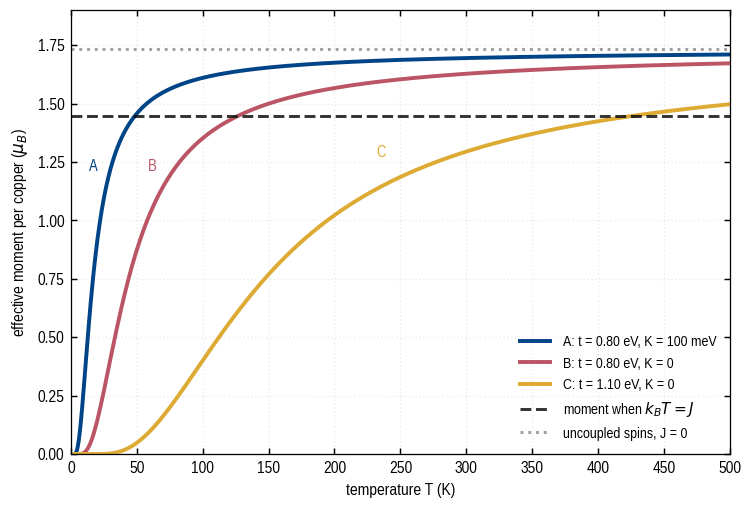

The manuscript concludes that a copper dimer whose magnetic moment follows the blue curve has a direct exchange of $K = 100$ meV. This does not follow from the figure. The curve fixes one energy, and that energy depends on both $K$ and the hopping $t$.

The curves come from a model of two copper(II) ions, one hole on each, joined by a single oxygen orbital of a hydroxide bridge. The inputs are round, illustrative numbers, not values fitted to a compound. Here $t$ measures how readily a hole hops between copper and oxygen, and $K$ favours parallel spins when one hole sits on each. Together they set $J$, the energy of the triplet above the singlet. The singlet has no moment, so each curve rises from zero as the triplet becomes populated.

**What the figure does give**

$J$ is not plotted, but it can be read off. With the $g$ factor fixed at 2, as here, the moment depends only on the ratio $J/k_BT$. The dashed line marks the moment at which this ratio is 1, so the temperature where a curve crosses it is $J/k_B$.

Curve B crosses near 125 K. With $k_B = 0.0862$ meV/K,

$$J_B \approx 0.0862 \times 125 \approx 10.8\ \text{meV}.$$

Please repeat this for the blue curve, dropping a vertical from its crossing to the temperature axis. Comparing the two results shows how strongly $K$ weakens the coupling when $t$ stays at 0.80 eV. That statement is sound, because A and B differ only in $K$.

**Where the argument fails**

The manuscript runs the inference backwards, from curve to $K$. To test this, ask whether a dimer with $K = 0$ could give the blue curve at a smaller hopping.

Without $K$, the leading contribution to $J$ takes four hops: two bring both holes into the same orbital, and two return them. Hence $J$ varies roughly as $t^4$. Curves B and C allow a check. Their hoppings predict a ratio of crossing temperatures of $(1.10/0.80)^4 \approx 3.6$. The ratio read from the figure comes out a little lower, as longer hopping sequences reduce $J$ somewhat at large $t$. The rule is good enough for an estimate.

Now call the crossing temperatures of the blue and salmon curves $T_A$ and $T_B$. The hopping that would imitate curve A without any direct exchange is

$$t_0 \approx 0.80\ \text{eV} \times \left(\frac{T_A}{T_B}\right)^{1/4}.$$

Your readings should put $t_0$ a little above 0.6 eV. The fourth root makes the estimate forgiving: a 10% error in the temperature ratio changes $t_0$ by only about 2.5%.

With $t_0$ adjusted to give exactly the same $J$, the new curve would lie on the blue one at every temperature. More data points, smaller error bars or a wider temperature range would therefore not separate the two explanations within this model.

**What would be needed**

The authors need a second quantity that depends on $t$ and $K$ in a different way from $J$. One candidate is the chance of finding a hole on the bridging oxygen. To leading order it is $2t^2/E_1^2$, where $E_1 = 6$ eV is the cost of moving one hole there. This gives about 3.6% for $t = 0.80$ eV, but only about 2.2% for $t = 0.63$ eV. Direct exchange of 100 meV barely alters the first number, because it is small beside 6 eV.

An independent determination of $t$ and the energy costs for the dimer's actual geometry would serve as well. With those fixed, the $J$ read from the moment curve could be used to find $K$, provided that $g$ is known and no other coupling path matters.

I ask the authors either to supply such evidence or to restrict the claim to the value of $J$.